Dear colleague,

The walls of a box are part of its Hamiltonian: −d²/dx² has no definite levels until we say what the wave function does at the two ends. I will derive all the admissible end conditions for you twice, first from the boundary terms of an integration by parts and then from von Neumann's theory of extensions. After that I apply them to the even states of a well and set out what each route assumes.

The problem and the claim

Take a spinless particle of constant mass m on the finite interval 0 ≤ x ≤ L, with no potential. Its states are square-integrable functions with the product ⟨χ,ψ⟩ = ∫χ*ψ dx; integrals without limits run over the interval. I write H = −d²/dx², so an eigenvalue λ means the energy E = ħ²λ/(2m). Levels are eigenvalues, counted with multiplicity. A star is complex conjugation, entry by entry for matrices, † is the adjoint, ᵀ the transpose, and 1 also stands for the unit matrix. Matrices are listed by rows: σx = [[0, 1], [1, 0]] and σz = [[1, 0], [0, −1]]. Time reversal is the map ψ → ψ*.

By Stone's theorem, a strongly continuous unitary time evolution has a self-adjoint generator. We therefore need a domain on which H is symmetric, ⟨χ,Hψ⟩ = ⟨Hχ,ψ⟩, and which is also the domain of the adjoint.

Collect the end values and the inward derivatives in two columns,

A = (ψ(0), ψ(L)),   B = (ψ′(0), −ψ′(L)),

and fix any length ℓ > 0. I claim that the self-adjoint Hamiltonians correspond one to one to the matrices U of U(2), the group of unitary 2×2 matrices, through the condition

(U − 1)A + iℓ(U + 1)B = 0.   (1)

With the abbreviations Z₊ = A + iℓB and Z₋ = A − iℓB, this reads

Z₋ = UZ₊.   (2)

I claim further that the Hamiltonian is invariant under time reversal if and only if U = Uᵀ, and that at most two of its levels are negative.

The common starting point

Let D be the set of functions for which ψ and ψ′ are absolutely continuous on the closed interval and ψ″ is square-integrable. Let D₀ be the subset with A = B = 0, and H₀ the operator H on D₀. Integration by parts shows that H₀ is symmetric and that ⟨ψ,H₀ψ⟩ = ∫|ψ′|² dx ≥ 0. By a Hamiltonian for the free particle I mean a self-adjoint extension of H₀.

Both routes need the adjoint of H₀. For ψ in D₀,

ψ′(x) = ∫₀ˣ ψ″(ξ) dξ,   ψ(x) = ∫₀ˣ (x − ξ)ψ″(ξ) dξ.   (3)

Both vanish at x = L if and only if ψ″ is orthogonal to 1 and x. The second derivatives of D₀ thus fill the orthogonal complement of the linear functions. Equation (3) also shows that H₀ is closed: if ψ″ converges in norm, ψ and ψ′ converge uniformly and keep their zeros at the ends.

Now let H₀†χ = η, and integrate η twice to get a function w in D with −w″ = η. Integration by parts gives ⟨χ − w, ψ″⟩ = 0 for every ψ in D₀, so χ − w is linear. Hence χ lies in D and η = −χ″. Conversely, every χ in D satisfies ⟨χ,H₀ψ⟩ = ⟨−χ″,ψ⟩. So H₀† is H on D. Taking adjoints reverses inclusions, and every self-adjoint extension is therefore H on a domain between D₀ and D.

First route: the boundary form

For χ and ψ in D, two integrations by parts give

⟨χ,Hψ⟩ − ⟨Hχ,ψ⟩ = [χ′*ψ − χ*ψ′] from 0 to L = A(χ)†B(ψ) − B(χ)†A(ψ).   (4)

Multiply out Z₊†Z₊ and Z₋†Z₋ and subtract. The terms A†A and ℓ²B†B cancel, the mixed terms double, and

2iℓ(⟨χ,Hψ⟩ − ⟨Hχ,ψ⟩) = Z₊(χ)†Z₊(ψ) − Z₋(χ)†Z₋(ψ).   (5)

I call the right side the boundary form. It is a Hermitian form on the four-dimensional complex space of pairs (Z₊, Z₋), with two plus signs and two minus signs, so it is nondegenerate. For χ = ψ it measures the net outflow of the probability current j = (ħ/m) Im(ψ*ψ′):

j(L) − j(0) = ħ(‖Z₊‖² − ‖Z₋‖²)/(4mℓ).   (6)

Every pair (Z₊, Z₋) occurs, because a cubic polynomial can be given any values and slopes at two points. Two functions with the same pair differ by a member of D₀. A domain between D₀ and D is therefore the same thing as a subspace M of the four-dimensional space.

By (5), the domain of the adjoint belongs to the subspace M′ of pairs whose boundary form with every member of M vanishes. Nondegeneracy gives dim M′ = 4 − dim M. Self-adjointness means M′ = M, which holds if and only if M has dimension two and the form vanishes on M.

On such a subspace ‖Z₊‖ = ‖Z₋‖. A member with Z₊ = 0 then has Z₋ = 0 as well, so Z₊ determines the member. Since M has dimension two, Z₊ runs through all two-component columns, and Z₋ is a linear function of it: Z₋ = UZ₊ with a unique matrix U. This matrix preserves lengths, so it is unitary.

Conversely, for any unitary U the pairs (Z₊, UZ₊) form a two-dimensional subspace, on which the form is Z₊(χ)†(1 − U†U)Z₊(ψ) = 0. This proves (2), and with it (1).

For time reversal, note that Z₊(ψ*) = Z₋(ψ)* and Z₋(ψ*) = Z₊(ψ)*. The conjugate of (2) is therefore Z₊(ψ*) = U*Z₋(ψ*). The inverse of U* is Uᵀ, so ψ* obeys (2) with Uᵀ in place of U. Conjugation commutes with −d²/dx², and different matrices give different domains. The Hamiltonian is thus invariant if and only if U = Uᵀ.

For the negative levels, integrate by parts once:

⟨ψ,Hψ⟩ = ∫|ψ′|² dx + A†B.   (7)

Suppose there were three orthonormal eigenfunctions with negative eigenvalues. Every nonzero combination of them would have ⟨ψ,Hψ⟩ < 0. But A = 0 imposes two linear conditions on three coefficients, so some nonzero combination satisfies it, and for that one (7) gives ⟨ψ,Hψ⟩ ≥ 0. This contradiction leaves at most two negative levels.

Second route: deficiency spaces

Here I start afresh from H₀ and use von Neumann's theorem. For a closed, densely defined symmetric operator H₀ and any μ > 0, let N₊ and N₋ be the spaces of solutions of H₀†φ = +iμφ and H₀†φ = −iμφ. Their dimensions, the deficiency indices, do not depend on μ. Self-adjoint extensions exist if and only if the indices are equal. They then correspond one to one to the unitary maps V from N₊ onto N₋. The domain belonging to V consists of the sums ψ₀ + φ + Vφ, with ψ₀ in D₀ and φ in N₊, and this decomposition is unique.

I choose μ = 2π²/L² and put q = (1 − i)π/L, so that q² = −iμ. With y = x − L/2, the equation −φ″ = iμφ has the two independent solutions

φ₁ = (i/√2) cosh qy,   φ₂ = −(i/√2) sinh qy.   (8)

Both lie in D, since the interval is finite. They span N₊, and their conjugates span N₋. The deficiency indices are (2,2).

The two functions have opposite parity about the midpoint and are orthogonal. Their squared moduli are [cosh(2πy/L) ± cos(2πy/L)]/4. The cosine integrates to zero, so both have the squared norm L sinh π/(4π), as do their conjugates. In these bases a unitary map is a unitary 2×2 matrix V, and its domain consists of the functions

ψ = ψ₀ + c₁φ₁ + c₂φ₂ + d₁φ₁* + d₂φ₂*,   d = Vc,   (9)

with an arbitrary column c = (c₁, c₂). We already have a family U(2) of Hamiltonians. It remains to translate (9) into end conditions.

Write S = sinh(π/2) and C = cosh(π/2). Then cosh(qL/2) = −iS and sinh(qL/2) = −iC, and the end data are

φ₁:  A = S(1, 1)/√2,   B = −qC(1, 1)/√2,
φ₂:  A = C(1, −1)/√2,   B = −qS(1, −1)/√2.

The real symmetric matrix R = [[1, 1], [1, −1]]/√2, whose square is 1, picks out the even and odd parts. With P = diag(S, C) and Q = diag(C, S), the function (9) has

RA = P(c + Vc),   RB = −Q(qc + q*Vc).   (10)

Put ρ = πℓ/L and define the diagonal matrices

F = P + ρ(1 − i)Q,   G = P − ρ(1 + i)Q.

Since iℓq = ρ(1 + i) and iℓq* = −ρ(1 − i), equation (10) becomes

RZ₊ = (G + FV)c,   RZ₋ = (F* + G*V)c.   (11)

The remaining steps rest on the identity

F*F − G*G = (P + ρQ)² − (P − ρQ)² = δ·1,   δ = 4ρSC > 0.   (12)

It shows that F is invertible and that the diagonal entries of F⁻¹G have modulus below 1. So F⁻¹G shortens every nonzero column, while V preserves its length. Hence G + FV = F(F⁻¹G + V) annihilates no nonzero column and is invertible. There is then a unique matrix W with

W(G + FV) = F* + G*V.   (13)

On multiplying out, the terms linear in V and in V† cancel, and (12) leaves

(G + FV)†(G + FV) − (F* + G*V)†(F* + G*V) = δ(V†V − 1) = 0.

So W is unitary, and (11) says that Z₋ = UZ₊ with the unitary matrix U = RWR.

Every function of the domain (9) thus obeys (2). Conversely, let a function in D obey (2). Because G + FV is invertible, we can choose c to reproduce its Z₊, and then its Z₋ is reproduced too. What remains after subtracting the four φ terms has A = B = 0 and lies in D₀. So (9) and (2) describe the same domain.

We must still show that every unitary U occurs. Given a unitary W, rearrange (13) as

(WF − G*)V = F* − WG.

The matrix WF − G* = (W − G*F⁻¹)F is invertible by the same comparison of lengths, so V is uniquely determined. It is unitary, because

(WF − G*)(WF − G*)† − (F* − WG)(F* − WG)† = δ(WW† − 1) = 0.

The correspondence between V and U is therefore one to one, and (1) is proved a second time.

Time reversal exchanges N₊ and N₋. The conjugate of (9) has the column d* in the place of c and the column c* = Vᵀd* in the place of d, so it belongs to the domain of Vᵀ. Invariance means V = Vᵀ. To carry this over to U, use (12) once more:

(F* + VG*)(G + FV) − (G + VF)(F* + G*V) = δV − Vδ = 0.

Hence W = (G + VF)⁻¹(F* + VG*). The transpose of this formula is (13) with Vᵀ and Wᵀ in place of V and W. So V is symmetric if and only if W is, and that is equivalent to U = Uᵀ.

Finally, three orthonormal eigenfunctions with negative eigenvalues would have a nonzero combination with c = 0 in (9). That combination would lie in D₀, where the expectation value of H is nonnegative, although it is built from negative levels. Again at most two levels are negative.

How to read U

For U = −1, condition (1) is A = 0, the Dirichlet condition. For U = 1 it is B = 0, the Neumann condition. For U = σx its two rows are

±[ψ(L) − ψ(0)] + iℓ[ψ′(0) − ψ′(L)] = 0,

whose sum and difference give the periodic conditions ψ(L) = ψ(0) and ψ′(L) = ψ′(0). All three matrices are symmetric. The matrix U = [[0, exp(−iθ)], [exp(iθ), 0]], with real θ, gives ψ(L) = exp(iθ)ψ(0) and ψ′(L) = exp(iθ)ψ′(0). It breaks time reversal unless θ is a multiple of π.

A diagonal U describes two separate walls. Any entry u of modulus 1 can be written as

u = (b − iℓ)/(b + iℓ),   (14)

with a real or infinite length b. The corresponding row of (1) says that ψ equals b times its inward derivative at that wall. Thus b = 0 is Dirichlet and infinite b is Neumann. For a general U the same holds for the components of A and B along each of two orthonormal eigenvectors. Changing ℓ at fixed eigenvectors and fixed lengths b relabels U and leaves the Hamiltonian unchanged.

The bound of two negative levels is reached. Give both walls the same b and seek λ = −κ² with κ > 0. The functions cosh κy and sinh κy require, respectively,

κ tanh(κL/2) = −1/b,   κ coth(κL/2) = −1/b.

The left sides rise without bound from 0 and from 2/L. For −L/2 < b < 0 each equation therefore has one root.

The quarter-wave box

Now take a well with hard walls at x = −L and x = L. An even state has ψ′(0) = 0. Conversely, a function on our interval with ψ′(0) = 0 and ψ(L) = 0 continues to an even state with a continuous derivative. The even states are thus those of a box with a Neumann end at 0 and a Dirichlet end at L. This is U = σz, for which the rows of (1) are 2iℓψ′(0) = 0 and −2ψ(L) = 0.

The matrix is symmetric, so time reversal holds. Since A†B = 0 and no nonzero constant vanishes at L, equation (7) makes every level positive. Normalised on the half well, the states and energies are

ψₙ = √(2/L) cos kₙx,   kₙ = (2n + 1)π/(2L),   Eₙ = ħ²kₙ²/(2m),   (15)

with n = 0, 1, 2, … The length L holds an odd number of quarter wavelengths. The odd states of the well belong to U = −1 and have kL = π, 2π, …

You can check the second route on this box. In (10), ψ(L) = 0 makes the two entries of RA equal, and ψ′(0) = 0 makes those of RB sum to zero. With q/q* = −i these conditions are

S(c₁ + d₁) = C(c₂ + d₂),   C(d₁ − ic₁) + S(d₂ − ic₂) = 0.

Solving for d and using S² + C² = cosh π gives

V = [[iC² − S², (1 + i)SC], [(1 + i)SC, iS² − C²]]/cosh π.

This matrix is unitary and symmetric. It satisfies (13) with W = σx for every ℓ, and RσxR = σz, as it should.

For a model semiconductor well, take the half-width L = 5 nm and an assumed effective mass of 0.2 electron masses. The two lowest even levels of the model are 18.8 meV and 169 meV.

If both walls of the well have the length b instead, the even states belong to U = diag(1, u), with u from (14), and ψ(L) = −bψ′(L). The function cos kx then requires

cot kL = bk.   (16)

For b > 0 there is one root in each range nπ < kL < (n + 1/2)π, so every level lies below its hard-wall value. An assumed b = 0.5 nm moves the two levels to 15.6 meV and 141 meV. If you know m, L and one positive even level, (16) gives you b. For b < 0 there is also one negative even level, with the state cosh κx and κ tanh κL = −1/b. Reversing the sign of the assumed b puts it at −762 meV.

Compared with their hard-wall values Eₙ from (15), the two lowest even levels from (16) fall steadily as a positive b grows. The figure shows the ratios E/Eₙ, in which the mass cancels, at the fixed half-width L = 5 nm. They stay together while b is much smaller than L and then separate: as the walls approach the Neumann condition, kL tends to nπ, so the ratio tends to 0 for n = 0 and to 4/9 for n = 1.

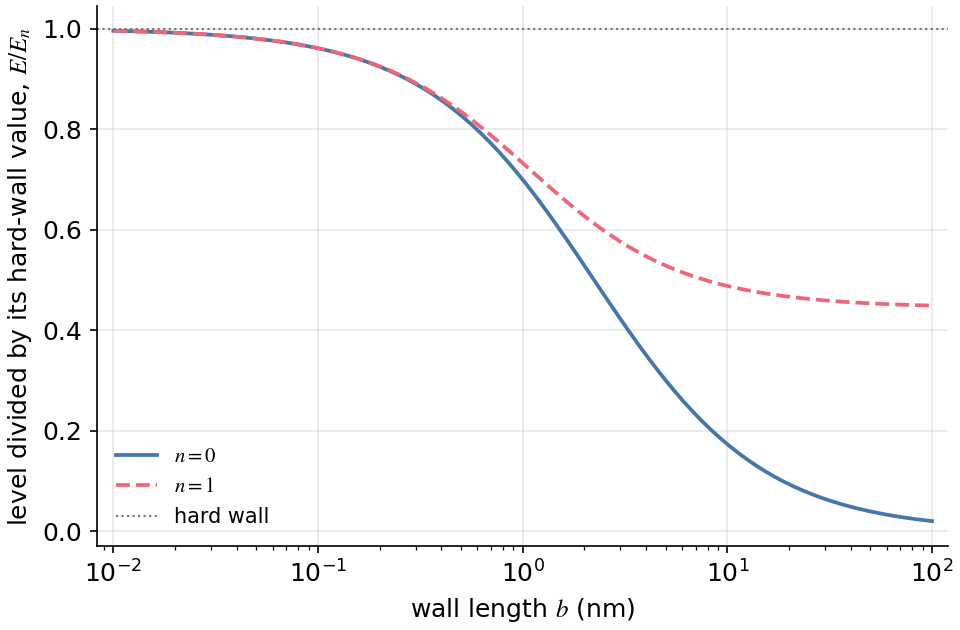

What each route assumes

Both routes assume a one-component wave function on a finite interval, a constant mass, no potential, and a Hamiltonian that is a self-adjoint extension of H₀. Both use the fact that H₀† is H on D. The Hilbert space contains no state outside the interval, so the walls neither absorb nor store probability: (2) and (6) give j(L) = j(0). The matrix U labels a fixed domain and does not depend on the energy. The criterion U = Uᵀ assumes that time reversal is plain conjugation.

The first route needs the four end values to exist for every function in D and to be independently assignable. The rest is integration by parts and linear algebra in four dimensions. It solves no eigenvalue equation and uses no extension theorem. Its one auxiliary choice is ℓ.

The second route takes von Neumann's theorem as given, and so needs H₀ to be closed, densely defined and symmetric. It also needs the solutions (8) to be square-integrable, which is where the finite length enters, and its bound on negative levels uses the nonnegativity of H₀. It makes no use of the boundary form. The end values of the solutions serve to translate V into U after the classification is complete. The matrix V depends on the choice of μ and of the bases, while the family of Hamiltonians does not.

The two counts are tied together by (5). Inserting χ = ψ = φ with Hφ = ±iμφ gives

‖Z₊‖² − ‖Z₋‖² = ∓4ℓμ‖φ‖².

For φ₁ and φ₂ the right side is −2ρ sinh π = −δ, in agreement with (11) and (12). The boundary form is negative on N₊ and positive on N₋, so the two minus signs and two plus signs of the first route are the deficiency indices (2,2) of the second.